\section*{How the entrainment limit of a grooved heat pipe responds}

\paragraph{Question.}
How far does the entrainment limit of a pipe with open axial grooves move if I narrow the grooves, widen the vapour core, lower the surface tension or warm the pipe, one at a time?

\paragraph{Premises.}
I take steady flow carrying only latent heat $h_{fg}$ per unit mass. At the evaporator exit $Q=\rho_v V A_v h_{fg}$, with vapour density $\rho_v$, mean speed $V$ and core area $A_v=\pi D^2/4$. Treating the liquid as stationary, I adopt a unit Weber number, $2r_h\rho_v V^2/\sigma=1$, as the entrainment criterion, where $\sigma$ is the surface tension. Hence
\begin{equation}
V_{\rm ent}=\sqrt{\frac{\sigma}{2r_h\rho_v}},\qquad
Q_{\rm ent}=A_vh_{fg}\sqrt{\frac{\sigma\rho_v}{2r_h}}.
\label{eq:limit}
\end{equation}
I define the hydraulic radius $r_h$ as twice the area of a surface opening divided by its perimeter. A groove of width $w$ and length $L$ has $r_h=wL/(w+L)$; I take the long-groove limit $r_h=w$.

My model fluid has an ideal vapour of molecular mass $m$, constant $h_{fg}$, zero liquid volume and a surface tension falling linearly to zero at $T_c$. For $T<T_c$, the Clausius--Clapeyron equation and this linear law give
\begin{equation}
\rho_v=\frac{mp_0}{k_BT}\,e^{B(1/T_0-1/T)},\qquad
\sigma=\sigma_0\frac{T_c-T}{T_c-T_0},
\label{eq:fluid}
\end{equation}
where $B=mh_{fg}/k_B$ and $p_0$ is the saturation pressure at $T_0$.

I use ammonia's mass, $m=17$ amu, and $T_0=300$ K. I assume $p_0=1$ MPa, $h_{fg}=1200$ kJ/kg, $\sigma_0=0.02$ N/m, $T_c=400$ K, $D=8$ mm and $w=0.5$ mm, so all results are the model's. Then $B=2454$ K and, at $T_0$, $\rho_v=6.82$ kg/m$^3$, $V_{\rm ent}=1.71$ m/s and $Q_{\rm ent}=704$ W.

\paragraph{Reasoning.}
Narrower grooves have more rim per exposed area and withstand faster vapour: the limit rises. A wider core passes more mass at the same threshold speed: it rises again. Lower surface tension reduces that speed: it falls. Warming makes the vapour denser but lowers $\sigma$, so the product $\sigma\rho_v$ decides. To first order,
\begin{equation}
\frac{\Delta Q_{\rm ent}}{Q_{\rm ent}}
=-\frac{\Delta w}{2w}+\frac{2\Delta D}{D}
+\frac{\Delta\sigma_0}{2\sigma_0}+g\,\Delta T,
\label{eq:linear}
\end{equation}
\begin{equation}
g=\frac12\left(\frac{B}{T^2}-\frac1T-\frac1{T_c-T}\right)
=\frac{BT_c-(B+T_c)T}{2T^2(T_c-T)}.
\end{equation}
The numerator changes from positive to negative at
\begin{equation}
T_*=\frac{BT_c}{B+T_c}=344\ \mathrm{K}.
\end{equation}
I therefore predict a gain from warming below $T_*$ and a loss above it.

\paragraph{Calculation.}
I compare the estimate \eqref{eq:linear}, evaluated at each starting state, with the finite change from \eqref{eq:limit} and \eqref{eq:fluid}. The first three rows are at $T_0$.

\begin{center}
\begin{tabular}{lrr}
Change & Estimate (\%) & Calculated (\%)\\
\hline
$w$ down 20\% & $+10.0$ & $+11.8$\\
$D$ up 10\% & $+20.0$ & $+21.0$\\
$\sigma_0$ down 20\% & $-10.0$ & $-10.6$\\
$T$ from 300 to 310 K & $+7.0$ & $+6.5$\\
$T$ from 360 to 370 K & $-4.4$ & $-6.3$\\
\end{tabular}
\end{center}

Every predicted sign holds. In the fourth row the limit rises although the threshold speed falls by 15.5\%, because the density grows by 26.0\%. In the last row the loss of surface tension dominates. Between these intervals the limit reaches its maximum, $Q_{\rm ent}(T_*)=830$ W, so at fixed geometry warming from $T_0$ can gain me at most 17.9\%.

I compare the full limit $Q_{\rm ent}(T)$ with the first-order estimates from 300 K and 360 K in the figure, holding $D=8$ mm and $w=0.5$ mm fixed. The estimates are tangents on opposite sides of the maximum at $T_*=344$ K, so one rises and the other falls. The full curve bends below both, which is why the estimate overstates the gain in the fourth row and understates the loss in the last.

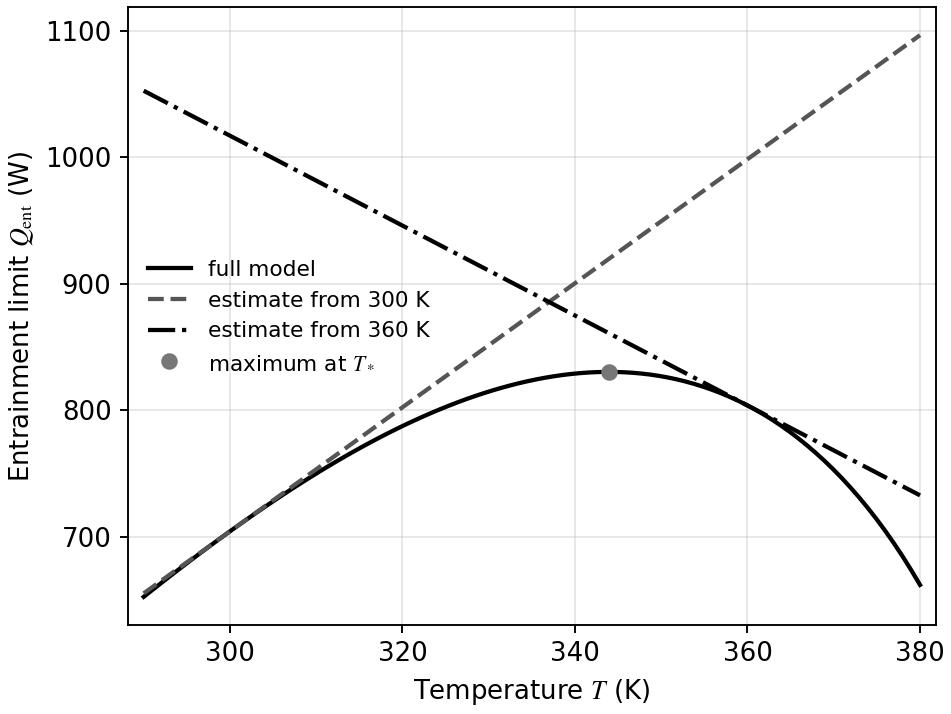

